## Pareto curve of two convex quadratic losses

### Premises and conventions

A process has $n$ adjustable settings, collected in a column vector $x\in\mathbb R^n$ of dimensionless coded variables. Two dimensionless losses are to be made small:

$$
f(x)=(x-a)^{\mathsf T}A(x-a),\qquad g(x)=(x-c)^{\mathsf T}C(x-c).
$$

The matrices $A$ and $C$ are real, symmetric and positive definite, and $a\neq c$. Hence $f$ has its unique minimum, zero, at $a$, and $g$ has its unique minimum, zero, at $c$. Write $d=a-c$.

A point $y$ *dominates* $x$ if $f(y)\le f(x)$ and $g(y)\le g(x)$, with at least one strict inequality. The *Pareto set* consists of all points that no point of $\mathbb R^n$ dominates.

For $0\le t\le 1$ define

$$
M(t)=tA+(1-t)C,\qquad x(t)=M(t)^{-1}\bigl[tAa+(1-t)Cc\bigr].
$$

For $v\ne0$, $v^{\mathsf T}M(t)v=t\,v^{\mathsf T}Av+(1-t)\,v^{\mathsf T}Cv>0$. So $M(t)$ is positive definite and its inverse exists. The endpoints are $x(0)=c$ and $x(1)=a$.

**Theorem.** The Pareto set is the curve $\{x(t):0\le t\le1\}$. It is the straight segment from $c$ to $a$ if and only if $Ad=\lambda Cd$ for some number $\lambda$. In particular, it is that segment when $A$ and $C$ are proportional.

### Every point of the curve is Pareto optimal

Introduce the half-gradients

$$
p(x)=A(x-a),\qquad q(x)=C(x-c).
$$

Expanding the quadratic forms gives, for every displacement $v$,

$$
f(x+v)=f(x)+2v^{\mathsf T}p(x)+v^{\mathsf T}Av,\qquad
g(x+v)=g(x)+2v^{\mathsf T}q(x)+v^{\mathsf T}Cv .
$$

Let $F_t=tf+(1-t)g$. Weighting and adding the two expansions yields

$$
F_t(x+v)=F_t(x)+2v^{\mathsf T}\bigl[tp(x)+(1-t)q(x)\bigr]+v^{\mathsf T}M(t)v .
$$

The bracket equals $M(t)x-tAa-(1-t)Cc$, which vanishes at $x=x(t)$. Therefore

$$
F_t(y)=F_t(x(t))+\bigl(y-x(t)\bigr)^{\mathsf T}M(t)\bigl(y-x(t)\bigr),
$$

and $x(t)$ is the unique minimiser of $F_t$.

Suppose that $y$ dominates $x(t)$. Since both weights are nonnegative, $F_t(y)\le F_t(x(t))$. Uniqueness of the minimiser then forces $y=x(t)$, which contradicts the strict inequality in the definition of dominance. So $x(t)$ is Pareto optimal, and this argument includes $t=0$ and $t=1$.

### Every Pareto optimal point lies on the curve

Let $x$ be Pareto optimal, and write $p=p(x)$, $q=q(x)$. There are three cases.

1. If $p=0$, then $x=a=x(1)$, because $A$ is invertible.
2. If $q=0$, then $x=c=x(0)$, because $C$ is invertible.
3. Otherwise $p$ and $q$ are both nonzero. Let $\theta$ be the angle between them.

In case 3, consider the direction

$$
u=-\frac{p}{|p|}-\frac{q}{|q|}.
$$

It satisfies

$$
p^{\mathsf T}u=-|p|(1+\cos\theta),\qquad q^{\mathsf T}u=-|q|(1+\cos\theta).
$$

Suppose that $\cos\theta\neq-1$. Both products are then negative and $u\ne0$. For a step $hu$ with $h>0$,

$$
f(x+hu)-f(x)=h\bigl(2p^{\mathsf T}u+h\,u^{\mathsf T}Au\bigr),
$$

which is negative for $h<-2p^{\mathsf T}u/(u^{\mathsf T}Au)$. The same argument with $q$ and $C$ gives a positive bound on $h$ for $g$. A step below both bounds lowers both losses, so $x$ would be dominated. Hence $\cos\theta=-1$, and the half-gradients point in opposite directions:

$$
|q|\,p+|p|\,q=0 .
$$

Divide by $|p|+|q|$ and set $t=|q|/(|p|+|q|)$, which lies between 0 and 1. The result is $tp+(1-t)q=0$, that is,

$$
M(t)x=tAa+(1-t)Cc .
$$

Thus $x=x(t)$. The two inclusions prove the first statement of the theorem.

### Losses along the curve

Subtracting $a$ or $c$ from $x(t)$ gives

$$
x(t)-a=-(1-t)M^{-1}Cd,\qquad x(t)-c=tM^{-1}Ad .
$$

To express both half-gradients through one vector, use

$$
C^{-1}MA^{-1}=tC^{-1}+(1-t)A^{-1}.
$$

The right-hand side is symmetric and positive definite. Let $W(t)$ be its inverse. Inverting the left-hand side gives $W=AM^{-1}C$, and because $W$ is symmetric, also $W=CM^{-1}A$. With $w(t)=W(t)d$, the half-gradients on the curve are

$$
p=-(1-t)w,\qquad q=tw .
$$

Consequently $x-a=-(1-t)A^{-1}w$ and $x-c=tC^{-1}w$, and the losses are

$$
f(x(t))=(1-t)^2\,w^{\mathsf T}A^{-1}w,\qquad
g(x(t))=t^2\,w^{\mathsf T}C^{-1}w .
$$

Next differentiate $M(t)x(t)=tAa+(1-t)Cc$ with respect to $t$, with a dot for the derivative:

$$
M\dot x+(A-C)x=Aa-Cc
\quad\Longrightarrow\quad
M\dot x=q-p=w .
$$

Hence $\dot x=M^{-1}w$. Since $\dot f=2p^{\mathsf T}\dot x$ and $\dot g=2q^{\mathsf T}\dot x$,

$$
\dot f=-2(1-t)\,w^{\mathsf T}M^{-1}w,\qquad
\dot g=2t\,w^{\mathsf T}M^{-1}w .
$$

The vector $w$ is nonzero because $W$ is invertible and $d\ne0$. So for $0<t<1$ the loss $f$ strictly decreases and $g$ strictly increases. Different values of $t$ therefore give different points, and

$$
\frac{dg}{df}=-\frac{t}{1-t}.
$$

As $f$ increases along the front, $t$ decreases and this slope increases. The front, regarded as $g$ as a function of $f$, is therefore strictly convex.

### When the curve is straight

The spectral theorem gives an orthogonal matrix $Q$ and a diagonal matrix $\Lambda$ such that

$$
C^{-1/2}AC^{-1/2}=Q\Lambda Q^{\mathsf T}.
$$

The diagonal entries $\lambda_i$ are positive. With $S=C^{-1/2}Q$,

$$
S^{\mathsf T}CS=\mathbf 1,\qquad S^{\mathsf T}AS=\Lambda .
$$

Write $x=c+Sz$ and $d=S\delta$. Then $M^{-1}=S[t\Lambda+(1-t)\mathbf 1]^{-1}S^{\mathsf T}$ and $S^{\mathsf T}Ad=\Lambda\delta$. Inserting these in $x(t)-c=tM^{-1}Ad$ gives the separate components

$$
z_i(t)=\frac{t\lambda_i}{1-t+t\lambda_i}\,\delta_i .
$$

In these coordinates the endpoints are $0$ and $\delta$. An interior point lies on the line through them if and only if the fraction has the same value for all $i$ with $\delta_i\ne0$. For fixed $0<t<1$, the derivative of the fraction with respect to $\lambda_i$ is

$$
\frac{t(1-t)}{(1-t+t\lambda_i)^2}>0 ,
$$

so equal fractions require equal $\lambda_i$. The condition is thus $\Lambda\delta=\lambda\delta$ for some $\lambda$. Since $S^{\mathsf T}Ad=\Lambda\delta$ and $S^{\mathsf T}Cd=\delta$, it is equivalent to $Ad=\lambda Cd$.

When the condition holds,

$$
x(t)=c+s(t)\,d,\qquad s(t)=\frac{\lambda t}{1-t+\lambda t}.
$$

The function $s$ increases continuously from 0 to 1, so the curve covers the whole segment. If $A=\lambda C$, the condition holds for every $d$. This completes the proof of the theorem.

On the segment, direct substitution gives $f=(1-s)^2f(c)$ and $g=s^2g(a)$. In the straight case the front therefore has the equation

$$
\sqrt{\frac{f}{f(c)}}+\sqrt{\frac{g}{g(a)}}=1 .
$$

### Choosing a point by a limit on one loss

Suppose that $g\le\gamma$ is required, with $0<\gamma<g(a)$. Along the curve $g$ rises continuously and strictly from 0 to $g(a)$, so there is one $t_*$ with $g(x(t_*))=\gamma$, and $0<t_*<1$.

The point $x(t_*)$ is the unique minimiser of $f$ under this limit. Indeed, if $g(y)\le\gamma$ and $f(y)\le f(x(t_*))$, then $F_{t_*}(y)\le F_{t_*}(x(t_*))$, and uniqueness of the minimiser of $F_{t_*}$ gives $y=x(t_*)$.

### Illustration: uniformity and dishing in copper CMP

Consider a model copper polishing step with two settings, the down pressure $P$ and the relative pad speed $V$. Its parameters are assumed, so the results belong to the model. The coded variables are $x_1=P/P_{\rm s}$ and $x_2=V/V_{\rm s}$, with assumed scales $P_{\rm s}=$ 2 kPa and $V_{\rm s}=$ 0.2 m/s.

The within-wafer nonuniformity $U$ is the standard deviation of the removed thickness divided by its mean. The dishing $D$ is the depth of the copper surface below the surrounding dielectric. The model sets

$$
U=U_0+U_1f(x),\qquad D=D_0+D_1g(x).
$$

Because $U_1$ and $D_1$ are positive, $U$ and $D$ order the settings exactly as $f$ and $g$ do, and the Pareto set is unchanged. The assumed parameters are:

| Quantity | Nonuniformity | Dishing |
|---|---|---|
| Optimum pressure (kPa) | 17 | 14 |
| Optimum speed (m/s) | 1.0 | 1.2 |
| Matrix element 11 | 2 | 1 |
| Matrix elements 12 and 21 | 0.6 | 0.3 |
| Matrix element 22 | 1 | 2 |
| Minimum value | 2 % | 20 nm |
| Loss scale | 1 % | 10 nm |

The nonuniformity column defines $a$ and $A$, and the dishing column defines $c$ and $C$. Both matrices have positive leading element and positive determinant, so they are positive definite. The determinant of the two columns $Ad$ and $Cd$ is −3.60. It is nonzero, so these vectors are not parallel and the Pareto curve is bent.

The formula for $x(t)$ gives the following settings and responses:

| $t$ | $P$ (kPa) | $V$ (m/s) | $U$ (%) | $D$ (nm) |
|---|---|---|---|---|
| 0 | 14 | 1.20 | 5.70 | 20 |
| 1/4 | 15.0 | 1.17 | 3.66 | 22.6 |
| 1/2 | 15.8 | 1.14 | 2.72 | 28.1 |
| 3/4 | 16.4 | 1.09 | 2.22 | 36.6 |
| 1 | 17 | 1 | 2 | 53.5 |

Now require that dishing not exceed 30 nm. The limit on the dimensionless loss is

$$
\gamma=\frac{D_{\max}-D_0}{D_1},
$$

which equals 1. It lies below $g(a)=$ 3.35, so the limit excludes the uniformity optimum. Solving $g(x(t_*))=\gamma$ gives $t_*=$ 0.566. The settings are

- $P=$ 16.0 kPa,
- $V=$ 1.13 m/s,

and the nonuniformity is $U=$ 2.56 %. Both settings are positive. Since this point minimises $f$ under the limit over the whole coded plane, it also does so over the physical region $P>0$, $V>0$.

For comparison, take the straight segment from $c$ to $a$. On it $f$ decreases with $s$, so its best admissible point has $s=\sqrt{\gamma/g(a)}$, equal to 0.546. There the nonuniformity is

$$
U=U_0+U_1(1-s)^2f(c),
$$

or 2.76 %. At the same dishing, the bent Pareto curve lowers the nonuniformity by 0.204 percentage points.

The comparison of the Pareto curve with the straight segment at equal dishing can be repeated for other limits $D_{\max}$. The figure shows the lowest nonuniformity that each path allows as a function of this limit, with all model parameters held at their tabulated values and the limit of 30 nm marked. The Pareto curve lies below the segment throughout the plotted range, and the two meet as the limit approaches the dishing at the uniformity optimum.

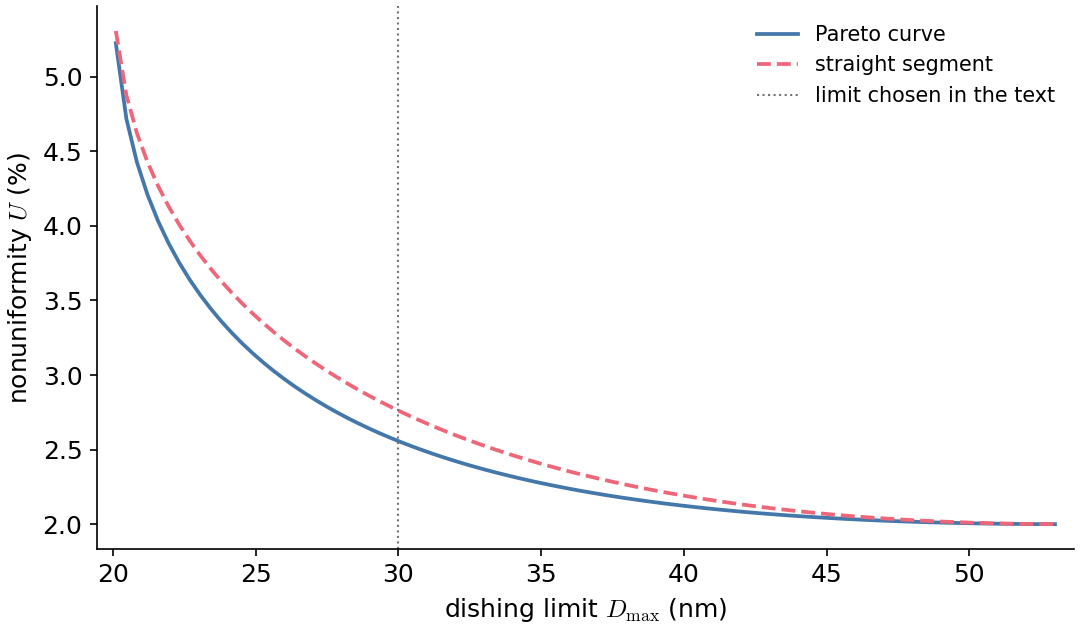

The slope of the front gives the value of relaxing the dishing limit:

$$
-\frac{dU}{dD}=\frac{U_1}{D_1}\,\frac{1-t_*}{t_*}.
$$

At the chosen point this is 0.0765 percentage points of nonuniformity per nanometre of dishing.